# Large-drive ceiling of gate-based charge signals

A donor that exchanges one electron with a reservoir moves a bounded charge on its gate in each cycle. This bound caps the gate current at the drive frequency. Amplitude, temperature, tunnel rate and offset determine how close the signal comes to the cap.

## Model and conventions

A single donor level is either empty or holds one electron, with occupation probability $P$. Let $q>0$ be the elementary charge and $a$ the constant lever arm: a gate voltage $v$ lowers the level by $qav$ relative to the reservoir's chemical potential. By electrostatic reciprocity, an electron on the donor adds a charge $qa$ to the gate. Our signal is this part of the gate charge, $Q=qaP$, with the geometric capacitance subtracted.

The drive is $v=V\cos\theta$, with peak amplitude $V$, phase $\theta=\omega t$ and $\omega=2\pi f$. The level lies at

$$\varepsilon=\varepsilon_0-qaV\cos\theta ,$$

and the drive is *centred* when $\varepsilon_0=0$. With $F(z)=1/(e^z+1)$ evaluated at $z=\varepsilon/k_BT$, electrons enter at the rate $\Gamma F$ and leave at the rate $\Gamma(1-F)$, so

$$\frac{dP}{dt}=\Gamma\,[F(\varepsilon/k_BT)-P].$$

We adopt this rate equation under the following premises:

- The tunnel rate $\Gamma$ is independent of energy and gate voltage.
- The reservoir stays in equilibrium at temperature $T$.
- Both $\hbar\Gamma$ and $\hbar\omega$ are much smaller than $k_BT$.
- The level moves much less than $k_BT$ in the time $\hbar/k_BT$, that is, $\hbar\omega\,qaV\ll(k_BT)^2$.

In the periodic steady state, the first-harmonic charge, capacitance and current amplitude are

$$Q_\omega=\frac1\pi\int_0^{2\pi}Q\,e^{-i\theta}\,d\theta,\qquad C_\omega=\frac{Q_\omega}{V},\qquad I_\omega=\omega|Q_\omega| .$$

## Dimensional analysis

The transition width in gate voltage is $V_T=k_BT/qa$. Three dimensionless groups,

$$x=\frac{V}{V_T},\qquad \delta=\frac{\varepsilon_0}{k_BT},\qquad r=\frac{\omega}{\Gamma},$$

reduce the rate equation to

$$r\,\frac{dP}{d\theta}+P=F(\delta-x\cos\theta).$$

The capacitance is therefore $qa/V$, and the current $qaf$, times a function of these groups. To find the functions, multiply by $e^{-i\theta}$ and integrate over a period. Integration by parts gives a factor $1+ir$ on the left, and the right side is even in $\theta$. Hence

$$C_\omega=\frac{2qa}{\pi V}\,\frac{S}{1+ir},\qquad I_\omega=\frac{4qaf\,S}{\sqrt{1+r^2}},$$

$$S(x,\delta)=\int_0^\pi F(\delta-x\cos\theta)\cos\theta\,d\theta .$$

Since $0<F<1$ and the cosine is positive on the first half of the interval, $S<1$ for any amplitude and offset.

## Drive amplitude

Take a centred drive in the adiabatic limit $r\to0$. Using $F(-z)=\tfrac12[1+\tanh(z/2)]$,

$$S(x)=\int_0^{\pi/2}\tanh\!\left(\frac{x\cos\theta}{2}\right)\cos\theta\,d\theta ,$$

which increases monotonically with $x$.

### Small drive

For $x\ll1$, insert $\tanh z=z-z^3/3+2z^5/15-\dots$ The integrals of $\cos^2\theta$, $\cos^4\theta$ and $\cos^6\theta$ are $\pi/4$, $3\pi/16$ and $5\pi/32$, so

$$S=\frac{\pi x}{8}\left(1-\frac{x^2}{16}+\frac{x^4}{192}-\dots\right),$$

$$C_\omega=C_0\left(1-\frac{x^2}{16}+\dots\right),\qquad C_0=\frac{q^2a^2}{4k_BT}.$$

To leading order the current is $\omega C_0V$, which scales as $a^2fV/T$.

### Large drive

For $x\gg1$ the occupation approaches a square wave. Substituting $u=\cos\theta$ and using $1-\tanh(z/2)=2F(z)$ gives the deficit

$$1-S=2\int_0^1\frac{u\,du}{(e^{xu}+1)\sqrt{1-u^2}} .$$

The exponential confines the integrand to $u$ of order $1/x$. Expand $(1-u^2)^{-1/2}=1+u^2/2+\dots$, set $y=xu$ and extend each integral to infinity. With $\int_0^\infty yF(y)\,dy=\pi^2/12$ and $\int_0^\infty y^3F(y)\,dy=7\pi^4/120$, the asymptotic series is

$$S=1-\frac{\pi^2}{6x^2}-\frac{7\pi^4}{120x^4}-\dots$$

The large-drive limits follow:

$$\boxed{C_\omega\to\frac{2qa}{\pi V},\qquad I_\omega\to4qaf}$$

The capacitance falls as $1/V$ because a saturated charge is divided by a growing voltage. The current ceiling is linear in $a$ and independent of $V$ and $T$. With our premises, this regime occupies the window $1\ll x\ll k_BT/\hbar\omega$.

### Crossover

The asymptotes $S=\pi x/8$ and $S=1$ meet at

$$x_c=\frac8\pi,\qquad V_c=\frac{8k_BT}{\pi qa},$$

where the integral gives $S=$ 0.734. Coming within a small fraction $\eta$ of the ceiling requires $x\simeq\pi/\sqrt{6\eta}$.

At fixed amplitude the same crossover lies at the temperature $T_c=\pi qaV/8k_B$. Well above it the signal scales as $1/T$. Well below it the remaining deficit scales as $T^2$.

How much drive does it take to approach the ceiling at a given temperature? The plot shows $I_\omega=4qafS$ for a centred adiabatic drive at $f=$ 100 MHz, with an assumed lever arm $a=$ 0.5 and temperatures of 1, 2 and 4 K. Each curve rises linearly and bends over near its own $V_c$, which is 0.439 mV at 1 K and grows in proportion to $T$, but all approach the same ceiling of 32.0 pA.

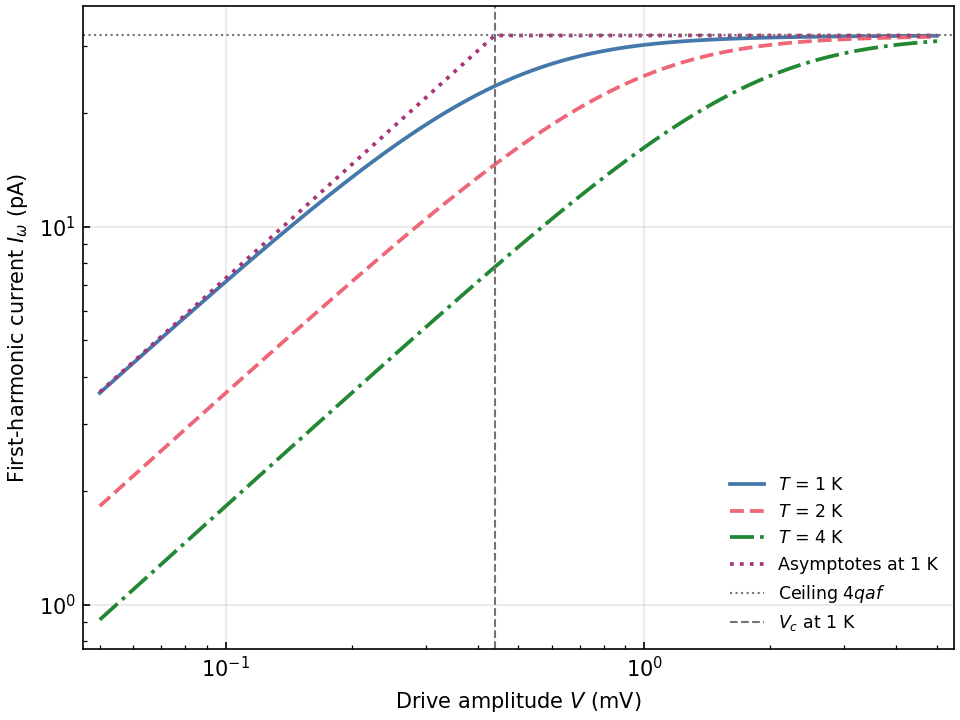

## Tunnel rate

The rate enters through the factor $1/(1+ir)$, which delays the charge by the phase $\arctan r$. The two limits of the current are

$$I_\omega\simeq4qaf\,S\left(1-\frac{r^2}{2}\right)\quad(r\ll1),$$

$$I_\omega\simeq\frac{2qa\Gamma}{\pi}\,S\left(1-\frac{1}{2r^2}\right)\quad(r\gg1).$$

The crossover is at $f=\Gamma/2\pi$, where the capacitive and dissipative parts of the admittance $i\omega C_\omega$ are equal. Above it, the current levels off at a value set by the tunnel rate.

The ceiling $4qaf$ refers to the first harmonic. If $P$ follows $F$ at every instant of a centred drive, the instantaneous current is

$$\frac{dQ}{dt}=-\frac{qa\omega x}{4}\,\sin\theta\;\mathrm{sech}^2\!\left(\frac{x\cos\theta}{2}\right),$$

and its peak $qa\omega x/4$ keeps growing with the drive. The rate equation bounds $|dQ/dt|$ by $qa\Gamma$, so the waveform cannot follow pointwise once $rx>4$. The first harmonic nevertheless keeps its adiabatic value for $r\ll1$, because the factor $1/(1+ir)$ does not contain $x$.

## Offset

The identity $F(-z)=1-F(z)$ makes $S$ even in $\delta$. At small drive, linearising $F$ gives $S\simeq(\pi x/8)\,\mathrm{sech}^2(\delta/2)$, so the signal is lost beyond $|\delta|$ of order one.

At large drive, define $s=\delta/x=\varepsilon_0/qaV$. A sharp step in place of $F$ fills the level for $|\theta|<\arccos s$ and gives $S=\sqrt{1-s^2}$. The Fermi function is an average of steps displaced by $y$, with the even weight $-F'(y)$ of variance $\pi^2/3$. Each displacement shifts $s$ by $-y/x$, and expansion to second order gives

$$S\simeq\sqrt{1-s^2}-\frac{\pi^2}{6x^2(1-s^2)^{3/2}},\qquad x(1-|s|)\gg1 .$$

A small offset thus costs a fraction $s^2/2$ of the ceiling.

For $|\delta|-x\gg1$ the drive does not reach the transition. Expanding $F(z)=e^{-z}-e^{-2z}+\dots$ gives

$$S\simeq\pi\left[e^{-|\delta|}I_1(x)-e^{-2|\delta|}I_1(2x)\right],$$

where $I_1$ is the modified Bessel function. At large drive the crossover between the two forms lies at $|\varepsilon_0|=qaV$.

Spin acts as an offset in the adiabatic limit. For two levels $\varepsilon\pm E_Z/2$ with Zeeman splitting $E_Z$ and double occupation excluded, the equilibrium occupation is

$$P=F\!\left(\frac{\varepsilon}{k_BT}-\ln\left[2\cosh\frac{E_Z}{2k_BT}\right]\right).$$

The results for $r\to0$ therefore carry over when $\varepsilon_0$ is measured from the point of half occupation.

## Numbers for a donor in silicon at 100 MHz

We model the donor-reservoir transition with the assumed values $a=$ 0.5, $T=$ 1 K and $\Gamma=$ 10 ns⁻¹. All results below belong to this model.

The premise ratios are $\hbar\Gamma/k_BT=$ 0.076 and $\hbar\omega/k_BT=$ 0.0048. At the largest amplitude tabulated, $\hbar\omega\,qaV/(k_BT)^2=$ 0.14.

| Scale | Value |
|---|---|
| Transition width $V_T$ | 0.172 mV |
| Crossover amplitude $V_c$ | 0.439 mV |
| Small-drive capacitance $C_0$ | 0.116 fF |
| Current ceiling $4qaf$ | 32.0 pA |
| Crossover frequency $\Gamma/2\pi$ | 1.59 GHz |
| Rate-limited ceiling $2qa\Gamma/\pi$ | 510 pA |

For a centred adiabatic drive, the integral for $S$ gives:

| $V$ (mV) | $x$ | $S$ | $C_\omega$ (fF) | $2qa/\pi V$ (fF) | $I_\omega$ (pA) |
|---|---|---|---|---|---|
| 0.1 | 0.580 | 0.223 | 0.114 | 0.510 | 7.15 |
| 0.3 | 1.74 | 0.580 | 0.0986 | 0.170 | 18.6 |
| 1 | 5.80 | 0.944 | 0.0482 | 0.0510 | 30.3 |
| 2 | 11.6 | 0.987 | 0.0252 | 0.0255 | 31.6 |
| 5 | 29.0 | 0.998 | 0.0102 | 0.0102 | 32.0 |

The assumed tunnel rate gives $r=$ 0.0628, which multiplies each current by 0.9980. For $\eta=$ 0.01, the large-drive estimate calls for $V=$ 2.21 mV, where the integral gives a deficit of 0.0102.

At $V=$ 5 mV, an offset of 1 mV in gate voltage lowers $S$ from 0.998 to 0.978. With the drive centred at that amplitude, further cooling or stronger drive can raise the first-harmonic current by at most 0.20 %.